The far-field assumption in the shot-noise limit of the optical lever

Statement

A Gaussian beam of power P, wavelength λ and frequency ν = c/λ has its waist on a mirror, with 1/e² intensity radius w₀. A centred split detector of quantum efficiency η, at distance L, reads the mirror tilt θ. In the far field, shot noise limits the resolution to the one-sided amplitude spectral density

θ_ff = [λ/(4√π w₀)] √(hν/(ηP)).  (1)

The far-field assumption is L ≫ z_R, where z_R = πw₀²/λ is the Rayleigh range. When it is dropped, the limit becomes

θ_n = θ_ff √(1 + ε),  ε = (z_R/L)².  (2)

The first correction is a relative increase of ε/2. This term overstates the full increase by less than ε²/8.

Premises

The beam is scalar, paraxial and near normal incidence, and travels freely from mirror to detector. Neither clips it. The detector halves meet without a gap along x = 0, parallel to the tilt axis. Their photocurrents carry independent Poisson noise and no other noise. The tilt is a prescribed, slowly varying signal, taken to first order in the readout.

Proof

Reflection turns the beam by 2θ. With k = 2π/λ, the field envelope leaving the mirror is u = exp(−x²/w₀² + 2ikθx); its y factor separates and cancels from power ratios. The paraxial equation 2ik ∂u/∂z + ∂²u/∂x² = 0 then has the solution

u = q^(−1/2) exp[−(x − 2θz)²/(w₀²q) + 2ikθ(x − θz)],  q = 1 + iz/z_R.

At z = L the intensity is proportional to exp[−2(x − 2θL)²/w²], with

w = w₀ √(1 + L²/z_R²).

The total photocurrent is I = ηeP/(hν), with e the elementary charge. Integrating over the two halves gives the difference current

ΔI = I erf(2√2 θL/w) ≈ 4√(2/π) I (L/w) θ,

for |θ| ≪ w/L. The noise powers of the halves add, so ΔI has the one-sided power spectral density 2eI. Dividing √(2eI) by the slope dΔI/dθ gives

θ_n = (√π/4) (w/L) √(hν/(ηP)).  (3)

The far-field assumption enters here, through the angular radius of the spot:

(w/L)² = (λ/(πw₀))² + (w₀/L)².  (4)

Keeping the first term, the diffraction angle, turns (3) into (1). The second term is the initial beam size seen from distance L, and its ratio to the first is ε. Keeping both gives (2).

Expansion gives √(1 + ε) = 1 + ε/2 + O(ε²). The remainder obeys

1 + ε/2 − √(1 + ε) = ε²/[4(1 + ε/2 + √(1 + ε))] < ε²/8

for ε > 0, which completes the proof.

Size for a scanning mirror

Take P = 1 mW and w₀ = 200 µm on a scanning mirror at its centre position. The model assumes λ = 650 nm, η = 0.8 and L = 0.5 m. Then z_R = 0.193 m, and (1) gives 8.96 × 10⁻¹² rad/√Hz.

Here ε = 0.150, so the first correction is 7.48 %. The full increase from (2) is 7.21 %, giving θ_n = 9.61 × 10⁻¹² rad/√Hz. These percentages are independent of P and η. Keeping the increase below 1 % requires L > 1.36 m.

For a compact layout with an assumed distance of 5 cm, ε = 15.0 is no longer small, and (2) gives 3.99 times the far-field value.

The correction also changes the choice of waist. Equation (1) falls steadily as w₀ grows, whereas (4) at fixed L has a minimum at w₀ = √(λL/π), where z_R = L. For L = 0.5 m this waist is 322 µm, and the limit is 7.88 × 10⁻¹² rad/√Hz.

The full limit (2) follows the falling far-field line (1) at small waists, passes through its minimum at z_R = L, and then rises, eventually in proportion to w₀. The curves show the resolution against w₀ for L = 0.5 m and 5 cm, with P = 1 mW, λ = 650 nm and η = 0.8 held fixed. At the shorter distance the minimum lies at a smaller waist and is higher.

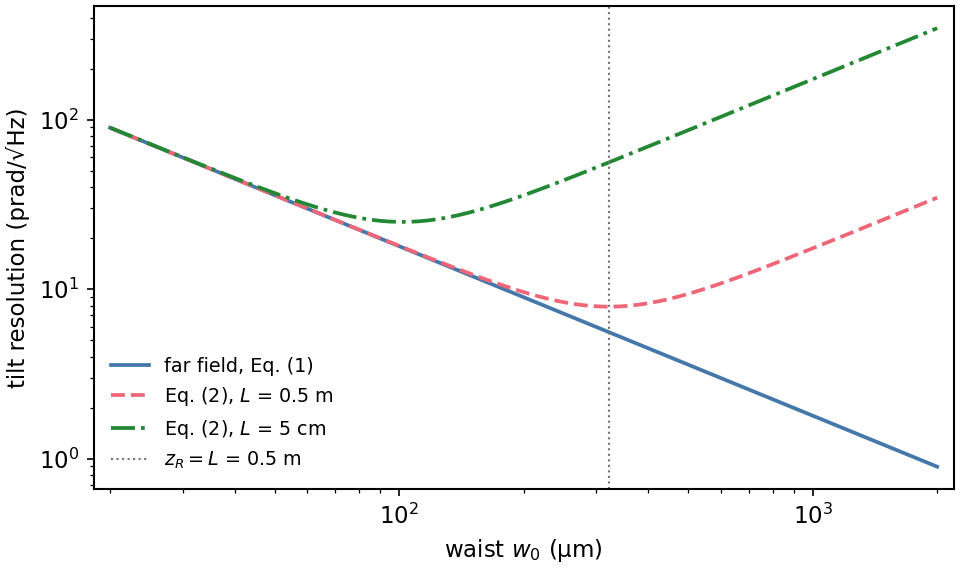

